# Activation strain tensor for solid-phase epitaxial regrowth on (100) silicon

A stress $\sigma_{ij}$ changes the speed $v$ of an amorphous–crystalline interface through

$$
v=v_0\exp\!\left(\frac{V_{ij}\sigma_{ij}}{k_BT}\right),
$$

where $v_0$ is the stress-free speed at the same temperature. On a (100) interface the tensor $V_{ij}$ has two independent components. A hydrostatic measurement and an in-plane uniaxial measurement fix both, and they then predict the effect of a load normal to the interface. The derivation below starts from the work done by the loads during one growth event.

## 1. Conventions and premises

Axis 3 points along the interface normal [100]. Axes 1 and 2 point along [010] and [001], in the interface plane. Tensile stress is positive, so a hydrostatic pressure $p$ means $\sigma_{ij}=-p\,\delta_{ij}$. Repeated indices $i,j,k,l$ are summed from 1 to 3. An in-plane shear stress therefore enters $V_{ij}\sigma_{ij}$ twice, as $V_{12}\sigma_{12}+V_{21}\sigma_{21}$.

The speed $v$ is measured in reference length: the number of crystal planes added per unit time, multiplied by their unstressed spacing. Elastic compression of the finished crystal then does not count as a change of growth speed.

The premises are:

1. Strains are small, and the outer surface of the body carries constant tractions $t_i=\sigma_{ij}n_j$, where $n_j$ is the outward normal. The symbol $\sigma_{ij}$ denotes this applied stress.
2. Growth proceeds by one class of thermally activated event. Its rate follows transition-state theory, and reverse events are left out.
3. The body has the same elastic stiffness when an event site is in its initial state and when it is at its saddle point.
4. Each event adds the same reference volume of crystal, and the number of event sites per reference area does not depend on stress.
5. Averaged over its area, the interface has fourfold symmetry about axis 3. Each event orientation occurs together with its three quarter-turn copies, in equal numbers, and their contributions to the speed add.

## 2. Work done by the loads in one event

Let the body have reference volume $\Omega$ and surface displacements $u_i$. Its mean strain is

$$
\varepsilon_{ij}=\frac{1}{2\Omega}\oint (u_in_j+u_jn_i)\,dA .
$$

The constant tractions do the work

$$
\oint t_iu_i\,dA=\sigma_{ij}\oint u_in_j\,dA=\Omega\,\sigma_{ij}\varepsilon_{ij}.
$$

The last step uses the symmetry $\sigma_{ij}=\sigma_{ji}$, which lets the integrand be replaced by its symmetric part. At fixed temperature and fixed loads, the relevant potential is the Helmholtz free energy minus this work:

$$
\Phi=F-\Omega\,\sigma_{ij}\varepsilon_{ij}.
$$

Measure strain from the relaxed, unloaded body with the event site in its initial state. For small strains,

$$
F^{\rm in}=F^{\rm in}_0+\frac{\Omega}{2}C_{ijkl}\,\varepsilon_{ij}\varepsilon_{kl}.
$$

With the event site held at its saddle point, the unloaded body relaxes to a slightly different mean strain $e_{ij}$. This is the activation strain. By premise 3 the stiffness is unchanged, so

$$
F^{\ddagger}=F^{\ddagger}_0+\frac{\Omega}{2}C_{ijkl}(\varepsilon_{ij}-e_{ij})(\varepsilon_{kl}-e_{kl}).
$$

In each state the strain adjusts until $\Phi$ is a minimum with respect to $\varepsilon_{ij}$. Let $S_{ijkl}$ be the compliance, the inverse of $C_{ijkl}$. Setting the derivatives to zero gives

$$
\varepsilon^{\rm in}_{ij}=S_{ijkl}\sigma_{kl},\qquad
\varepsilon^{\ddagger}_{ij}=e_{ij}+S_{ijkl}\sigma_{kl}.
$$

Inserting these strains into $\Phi$ gives

$$
\Phi^{\rm in}=F^{\rm in}_0-\frac{\Omega}{2}S_{ijkl}\sigma_{ij}\sigma_{kl},
$$

$$
\Phi^{\ddagger}=F^{\ddagger}_0-\Omega\,e_{ij}\sigma_{ij}-\frac{\Omega}{2}S_{ijkl}\sigma_{ij}\sigma_{kl}.
$$

The quadratic terms cancel in the difference. With $\Delta G_0=F^{\ddagger}_0-F^{\rm in}_0$, the barrier is

$$
\Delta G^{\ddagger}=\Delta G_0-U_{ij}\sigma_{ij},\qquad U_{ij}=\Omega\,e_{ij}.
$$

The tensor $U_{ij}$ has the dimension of volume and belongs to a single event orientation. If $U_{33}$ is negative, the body shortens along the normal on its way to the saddle point. A compressive normal load then does positive work and lowers the barrier.

## 3. From one event to the interface speed

Transition-state theory gives the event rate

$$
\Gamma=\frac{k_BT}{h}\exp\!\left(-\frac{\Delta G^{\ddagger}}{k_BT}\right).
$$

By premise 4, the factors that convert event rates into interface speed do not depend on stress. They cancel when the speed is divided by its stress-free value.

Premise 5 supplies four event orientations, $m=0,1,2,3$. A quarter turn about axis 3 is described by

$$
Q=\begin{pmatrix}0&-1&0\\1&0&0\\0&0&1\end{pmatrix},\qquad
U^{(m)}=Q^m\,U\,(Q^{T})^m .
$$

Carrying out the matrix products gives these components:

| $m$ | 11 | 22 | 33 | 12 | 13 | 23 |
|---|---|---|---|---|---|---|
| 0 | $U_{11}$ | $U_{22}$ | $U_{33}$ | $U_{12}$ | $U_{13}$ | $U_{23}$ |
| 1 | $U_{22}$ | $U_{11}$ | $U_{33}$ | $-U_{12}$ | $-U_{23}$ | $U_{13}$ |
| 2 | $U_{11}$ | $U_{22}$ | $U_{33}$ | $U_{12}$ | $-U_{13}$ | $-U_{23}$ |
| 3 | $U_{22}$ | $U_{11}$ | $U_{33}$ | $-U_{12}$ | $U_{23}$ | $-U_{13}$ |

All four orientations have the same stress-free barrier because a rotation about the normal maps one onto another. Their equal numbers give

$$
\frac{v}{v_0}=\frac14\sum_{m=0}^{3}\exp(x_m),\qquad
x_m=\frac{U^{(m)}_{ij}\sigma_{ij}}{k_BT}.
$$

Write $\langle\cdot\rangle$ for the average over the four orientations. Expanding the exponentials and then the logarithm gives

$$
\ln\frac{v}{v_0}=\langle x\rangle+\frac12\left(\langle x^2\rangle-\langle x\rangle^2\right)+O(x^3).
$$

The first-order term defines the activation strain tensor of the interface, in volume units:

$$
V_{ij}=\langle U_{ij}\rangle=k_BT\left.\frac{\partial\ln v}{\partial\sigma_{ij}}\right|_{\sigma=0}.
$$

In this derivative, $\sigma_{ij}$ and $\sigma_{ji}$ count as separate variables, in keeping with the double sum. Keeping the first-order term of $\ln v$ yields

$$
v=v_0\exp\!\left(\frac{V_{ij}\sigma_{ij}}{k_BT}\right).
$$

## 4. What fourfold symmetry leaves

The column averages of the table are

$$
V_{11}=V_{22}=\frac{U_{11}+U_{22}}{2},\qquad V_{33}=U_{33},\qquad
V_{12}=V_{13}=V_{23}=0 .
$$

Symmetry therefore supplies the equality $V_{11}=V_{22}$. Measurements have to supply the two remaining values.

For some loads the exponential law holds without the first-order restriction. Suppose that $\sigma_{11}=\sigma_{22}$ and that all shear stresses vanish. Then

$$
x_m=\frac{(U_{11}+U_{22})\sigma_{11}+U_{33}\sigma_{33}}{k_BT}
$$

for every $m$. The four exponentials are equal, and their average is the exponential of the common exponent. Hydrostatic pressure, equal biaxial film stress and a purely normal load all belong to this group.

An in-plane uniaxial load does not. Along [010] it favours some orientations over others if $U_{11}\neq U_{22}$, and the next section shows how to remove that effect from the data.

## 5. Two measurements fix the tensor

### Hydrostatic pressure

Set $\sigma_{ij}=-p\,\delta_{ij}$. The exponent becomes $-p(V_{11}+V_{22}+V_{33})/k_BT$, so

$$
\frac{v(p)}{v_0}=\exp\!\left(-\frac{pV^*}{k_BT}\right),\qquad V^*=2V_{11}+V_{33}.
$$

The scalar activation volume $V^*$ is the trace of the tensor. With the measured ratio $r_h=v(p)/v_0$,

$$
V^*=-\frac{k_BT}{p}\ln r_h .
$$

### In-plane uniaxial stress

Apply $\sigma_{11}=s$ and keep all other components zero. Two orientations have the exponent $U_{11}s/k_BT$, and the other two have $U_{22}s/k_BT$. Their average is

$$
\frac{v(s)}{v_0}=\frac12\left(e^{U_{11}s/k_BT}+e^{U_{22}s/k_BT}\right)
=\exp\!\left(\frac{V_{11}s}{k_BT}\right)\cosh\!\left(\frac{(U_{11}-U_{22})s}{2k_BT}\right).
$$

The second form follows by taking the mean exponent outside the bracket. The hyperbolic cosine is even in $s$, so it has the same value in tension and in compression of equal size. It cancels in the ratio of the two speeds:

$$
r_u=\frac{v(+s)}{v(-s)}=\exp\!\left(\frac{2V_{11}s}{k_BT}\right),\qquad
V_{11}=\frac{k_BT}{2s}\ln r_u .
$$

A bent wafer with one face in tension and the other in equal compression can supply this pair of readings, provided that the stress at each interface is uniaxial and both interfaces have the same temperature.

### The normal component

The trace relation now gives

$$
V_{33}=V^*-2V_{11}.
$$

The factor 2 counts the two equivalent in-plane directions.

## 6. Prediction for a normal compressive load

Let a compressive stress of magnitude $q$ act along the normal, with the sides free of load. Then $\sigma_{33}=-q$, all other components vanish, and

$$
\frac{v}{v_0}=\exp\!\left(-\frac{V_{33}q}{k_BT}\right)
=\exp\!\left(-\frac{(V^*-2V_{11})\,q}{k_BT}\right).
$$

If both measurements were made at the temperature of the prediction, inserting their results cancels $k_BT$:

$$
\ln\frac{v}{v_0}=\frac{q}{p}\ln r_h+\frac{q}{s}\ln r_u,
\qquad
\frac{v}{v_0}=r_h^{\,q/p}\;r_u^{\,q/s}.
$$

This form predicts the speed directly from the readings.

Splitting the exponent shows what a scalar description misses. The mean pressure of the normal load is $q/3$. From $V^*=2V_{11}+V_{33}$ it follows that $V_{33}-V^*/3=\tfrac23(V_{33}-V_{11})$, and hence

$$
\ln\frac{v}{v_0}=-\frac{q}{k_BT}\,\frac{V^*}{3}-\frac{q}{k_BT}\,\frac{2}{3}\,(V_{33}-V_{11}).
$$

The first term is the effect of the mean pressure. The second is the effect of the non-hydrostatic part of the load, and it vanishes if $V_{33}=V_{11}$.

## 7. Numerical illustration: 0.3 GPa normal compression at 820 K

Take a model Si (100) interface with the following assumed readings, all at 820 K and expressed in reference length:

- Under an assumed hydrostatic pressure $p=$ 1 GPa, the speed ratio is $r_h=$ 1.63.
- Under an assumed in-plane stress of magnitude $s=$ 0.5 GPa along [010], the tension-to-compression speed ratio is $r_u=$ 1.30.

The tensor and the prediction below belong to this model.

**Step 1: trace.** The hydrostatic reading gives

$$
V^*=-\frac{k_BT}{p}\ln r_h= −5.53\ \text{Å}^3 .
$$

**Step 2: in-plane component.** The uniaxial pair gives

$$
V_{11}=V_{22}=\frac{k_BT}{2s}\ln r_u= 2.97\ \text{Å}^3 .
$$

**Step 3: normal component.** Subtracting both in-plane components from the trace gives

$$
V_{33}=V^*-2V_{11}= −11.5\ \text{Å}^3 .
$$

The in-plane component is positive and the normal component is negative. In this model, in-plane tension and normal compression both speed up regrowth.

**Step 4: speed.** For $\sigma_{33}=-q$ with $q=$ 0.3 GPa,

$$
\ln\frac{v}{v_0}= 0.304,\qquad \frac{v}{v_0}= 1.36.
$$

The time needed to regrow a given reference thickness is multiplied by the inverse ratio, 0.738.

**Step 5: mean pressure and non-hydrostatic part.** The mean pressure contributes 0.0489 to the logarithm, and the non-hydrostatic part contributes 0.255. A scalar estimate that used $V^*$ with the mean pressure $q/3$ would predict a speed ratio of 1.05. The larger part of the predicted effect comes from the tensor character of the activation strain.

The tensor prediction rises more steeply with the normal load than the scalar estimate based on the mean pressure $q/3$. The figure shows both speed ratios against $q$ at 820 K, with $V^*$ and $V_{11}$ held at the values from steps 1 and 2. The two agree at zero load and move apart as $q$ grows; the vertical line marks the load of 0.3 GPa used here.

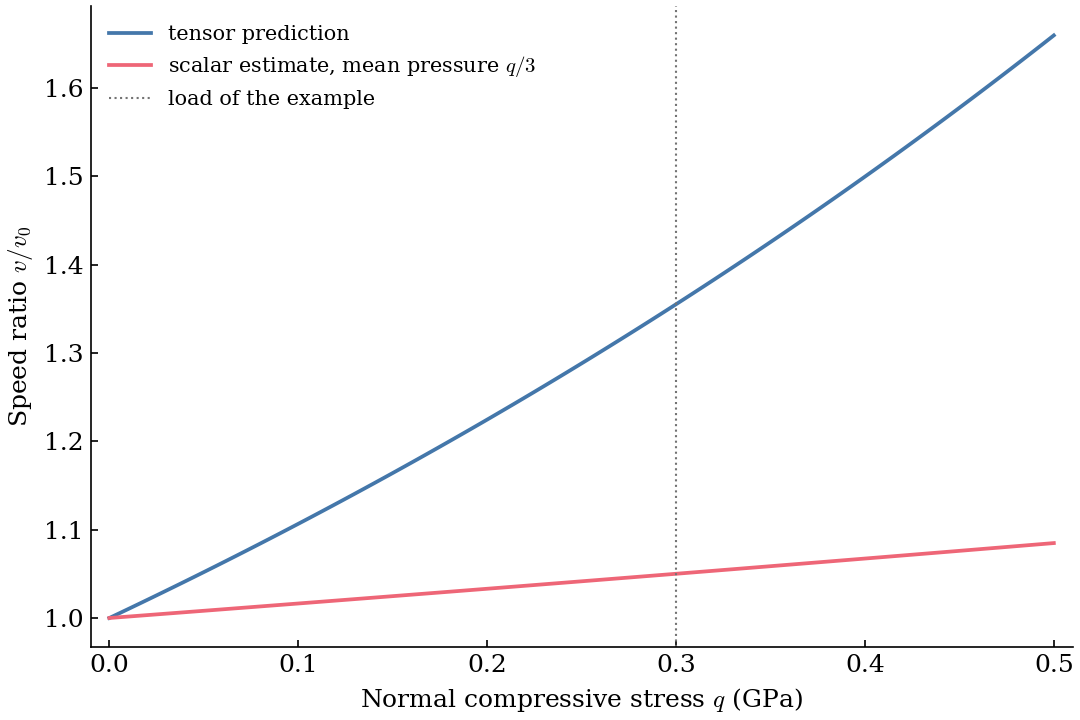

**Step 6: reading errors.** Assume independent relative errors of 0.03 in $r_h$ and in $r_u$. A relative error $\delta$ in a ratio changes its logarithm by $\delta$ to first order. The error of the predicted logarithm is therefore

$$
\delta\!\left(\ln\frac{v}{v_0}\right)=q\,\delta\sqrt{\frac{1}{p^2}+\frac{1}{s^2}}= 0.0201.
$$

**Step 7: conversion to actual length.** The new crystal is itself compressed along the normal. For a cubic crystal with free sides, $\sigma_{11}=\sigma_{22}=0$ requires $\varepsilon_{11}=\varepsilon_{22}=-C_{12}\varepsilon_{33}/(C_{11}+C_{12})$. Inserting this into $\sigma_{33}=C_{11}\varepsilon_{33}+2C_{12}\varepsilon_{11}=-q$ gives

$$
\varepsilon_{33}=-\frac{q\,(C_{11}+C_{12})}{(C_{11}-C_{12})(C_{11}+2C_{12})}.
$$

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated), taken here to apply at 820 K, give a shortening of 0.231 %. The growth speed in actual length is $v(1+\varepsilon_{33})$, so its ratio to $v_0$ is 1.35. This correction to the logarithm is smaller than the reading error of step 6.

**Step 8: equivalent temperature.** Let the apparent activation energy $E_a=-d\ln v_0/d(1/k_BT)$ be constant over the interval considered, with an assumed value of 2.7 eV. A stress-free interface reaches the predicted speed at the temperature $T'$ for which

$$
\frac{E_a}{k_B}\left(\frac1T-\frac1{T'}\right)=\ln\frac{v}{v_0},
\qquad
T'=\frac{T}{1-(k_BT/E_a)\ln(v/v_0)} .
$$

This gives $T'-T=$ 6.58 K. In the model, a normal compression of 0.3 GPa at 820 K thus changes the regrowth speed by as much as this rise in anneal temperature.